# Inferring separation energy and texture wavelength from peel readings

I have polyimide on a SiN film whose surface a plasma has textured into parallel ridges. Five samples share one ridge wavelength $L$ but differ in amplitude $A$, which is half the peak-to-valley height. For each I have the energy $G$ spent in separating the film, per projected area. I want two numbers from these readings: the separation energy $W$ per true interface area, and $L$.

The readings are made for this exercise and rounded as data are.

| Sample | $A$ (nm) | $G$ (J/m²) |
|---|---|---|
| 0 | 0 | 4.81 |
| 1 | 20 | 4.87 |
| 2 | 30 | 4.99 |
| 3 | 40 | 5.10 |
| 4 | 50 | 5.29 |

Each $G$ carries an independent standard error $\sigma_G=$ 0.02 J/m², rounding included. The amplitude scale has a common relative standard error of 2 %; I take the amplitudes to have no other error.

## The model

My premises are these:

- The interface height is $h(x)=A\sin(2\pi x/L)$, constant along the ridges.
- The crack follows the true interface over whole periods.
- $W$ includes all energy spent per true area, and it is the same everywhere and on all five samples.

Then $G/W$ is the ratio of true to projected area. With the peak slope $s=2\pi A/L$,

$$\frac{G}{W}=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{1+s^2\cos^2 t}\;dt .$$

I expand the root for $s<1$ and use the averages $\langle\cos^2 t\rangle=1/2$ and $\langle\cos^4 t\rangle=3/8$:

$$\frac{G}{W}=1+\frac{s^2}{4}-\frac{3s^4}{64}+O(s^6)
=1+X-\frac34X^2+O(X^3),\qquad X=\left(\frac{\pi A}{L}\right)^2 .$$

To second order in slope this is $G=W[1+(\pi A/L)^2]$. I invert that law first and then see what the next term does to the answer.

## First pass: a straight line

With $u=A^2$ the second-order law is a line, $G=a+bu$, where $a=W$ and $b=\pi^2W/L^2$. For $n=5$ readings with equal errors, least squares gives

$$b=\frac{\sum_i(u_i-\bar u)G_i}{S},\qquad a=\bar G-b\bar u,\qquad S=\sum_i(u_i-\bar u)^2 .$$

I write $r=b/a$, so that $L=\pi/\sqrt r$. The data give

- $a=$ 4.804 J/m²,
- $b=$ 1.92 × 10⁻⁴ J/m² per nm²,
- $L=$ 496.6 nm.

## How the reading errors carry through

The fit is linear in the readings, so

$$\sigma_a^2=\sigma_G^2\left(\frac1n+\frac{\bar u^2}{S}\right),\qquad
\sigma_b^2=\frac{\sigma_G^2}{S},\qquad
\mathrm{cov}(a,b)=-\frac{\sigma_G^2\,\bar u}{S}.$$

The covariance matters, because $L$ depends on both coefficients. To first order in the errors, $\delta L/L=\tfrac12(\delta a/a-\delta b/b)$. Squaring, averaging and collecting terms gives

$$\frac{\sigma_L}{L}=\frac{\sigma_G}{2a}\sqrt{\frac1n+\frac{(\bar u+1/r)^2}{S}} .$$

This comes to 2.73 %, or 13.6 nm. Under the root, the first term is less than a hundredth of the second. The uncertainty in $L$ therefore comes mainly from the lever arm in $A^2$.

## Second pass: the next term in slope

The term $-\tfrac34WX^2$ bends the curve below the line. To correct for this, I add $\tfrac34ar^2u_i^2$ to each reading, with $a$ and $r$ from the first pass, and fit the line again. Define

$$q=\frac{\sum_i(u_i-\bar u)u_i^2}{S},\qquad p=\overline{u^2}-\bar u\,q .$$

These are the slope and intercept of a line fitted to $u_i^2$. By linearity, the refit raises $b$ by $\tfrac34ar^2q$ and $a$ by $\tfrac34ar^2p$. With $d=\tfrac34qr$ and $g=\tfrac34pr^2$, the corrected values are

$$W'=a(1+g),\qquad r'=r\,\frac{1+d}{1+g},\qquad L'=\frac{\pi}{\sqrt{r'}} .$$

I find $L'=$ 478.6 nm. The line fit had made the wavelength too long by 18.0 nm relative to this value, and that shift exceeds the first-pass standard error. For these data the second-order law alone is therefore not enough to quote $L$ with that error.

Taking more readings would not cure it. If each amplitude is measured $m$ times, $n$ and $S$ both grow by the factor $m$, so $\sigma_L$ falls as $1/\sqrt m$. But $q$ and $p$ stay the same, and for the same mean readings so does the shift.

## Errors of the corrected values

Since $r'$ depends on the readings through $r$ alone, its relative error is that of $r$ times

$$\kappa=\frac{d\ln r'}{d\ln r}=1+\frac{d}{1+d}-\frac{2g}{1+g} .$$

Hence $\sigma_{L'}/L'=\kappa\,\sigma_L/L$, with $\kappa=$ 1.072. Since $\kappa$ exceeds 1, the relative error of $L'$ from the readings is slightly larger than that of $L$.

For the energy I write $W'=a+\tfrac34p\,b^2/a$. Its derivatives are $\partial W'/\partial a=1-g$ and $\partial W'/\partial b=2g/r$, so

$$\sigma_{W'}^2=(1-g)^2\sigma_a^2+\left(\frac{2g}{r}\right)^2\sigma_b^2
+2(1-g)\frac{2g}{r}\,\mathrm{cov}(a,b).$$

The amplitude scale enters differently. If every $A$ is multiplied by $1+\epsilon$, then $r$ is divided by $(1+\epsilon)^2$, while $q$ and $p$ are multiplied by $(1+\epsilon)^2$ and $(1+\epsilon)^4$. So $d$ and $g$ do not change, $W'$ does not change, and $L'$ is multiplied by $1+\epsilon$. The relative scale error passes straight into $L'$. Being independent of the reading errors, it adds in quadrature:

$$\sigma_{\rm tot}=\sqrt{\sigma_{L'}^2+(\sigma_\epsilon L')^2}.$$

## Checks on the answer

I put $W'$ and $L'$ back into the fourth-order law. Every reading lies within one $\sigma_G$ of the curve.

The fourth-order curve falls further and further below the straight second-order line as $A^2$ grows. Both are drawn with the same $W'=$ 4.800 J/m² and $L'=$ 478.6 nm, together with the five readings. At the amplitude of the roughest sample the gap is 0.042 J/m², which is larger than $\sigma_G$.

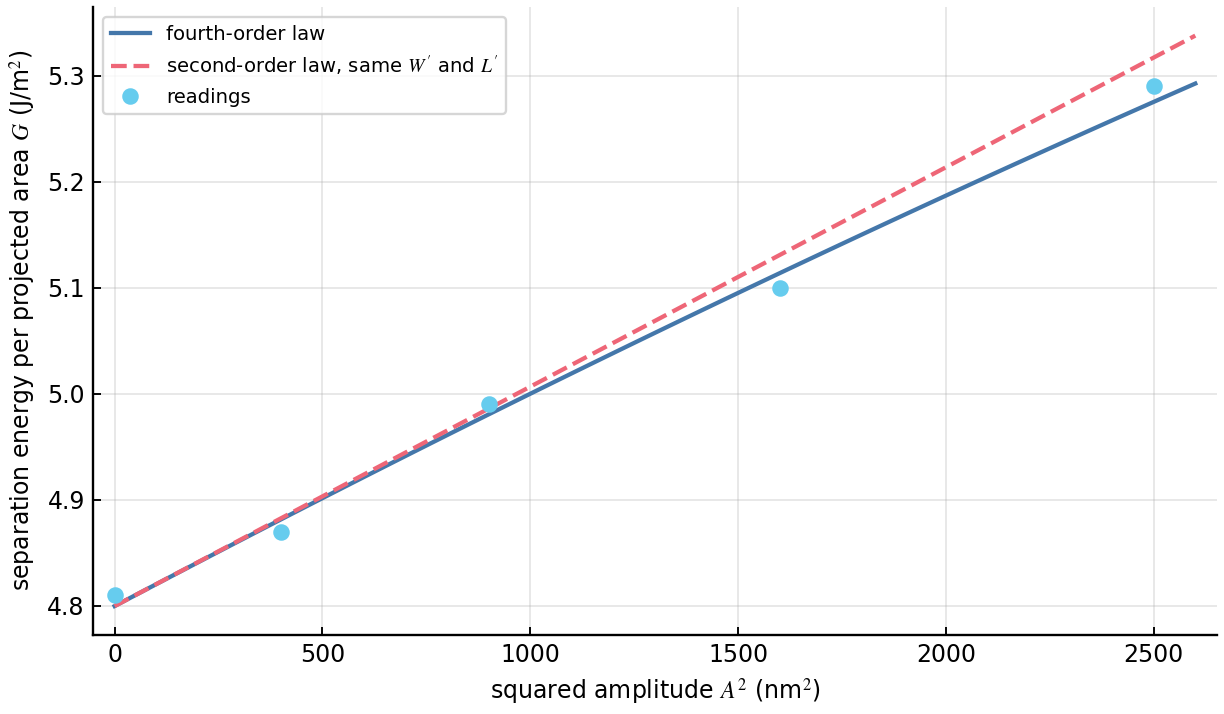

The corrected fit takes its quartic term from the first-pass coefficients and leaves out the sixth and higher orders. I therefore repeated the least-squares fit with the full integral for $G/W$, varying both $W$ and $L$. It gives $L=$ 479.1 nm, which differs from $L'$ by less than a quarter of $\sigma_{L'}$. The peak slope on the roughest sample is 0.66, inside the range $s<1$ used for the expansion.

## Result

| Quantity | Value | Standard error from readings | With amplitude scale |
|---|---|---|---|
| $W'$ (J/m²) | 4.800 | 0.014 | 0.014 |
| $L'$ (nm) | 479 | 14 | 17 |

On the roughest sample, the inferred texture raises the separation energy per projected area by 9.9 % over that of a flat interface, through fourth order in slope.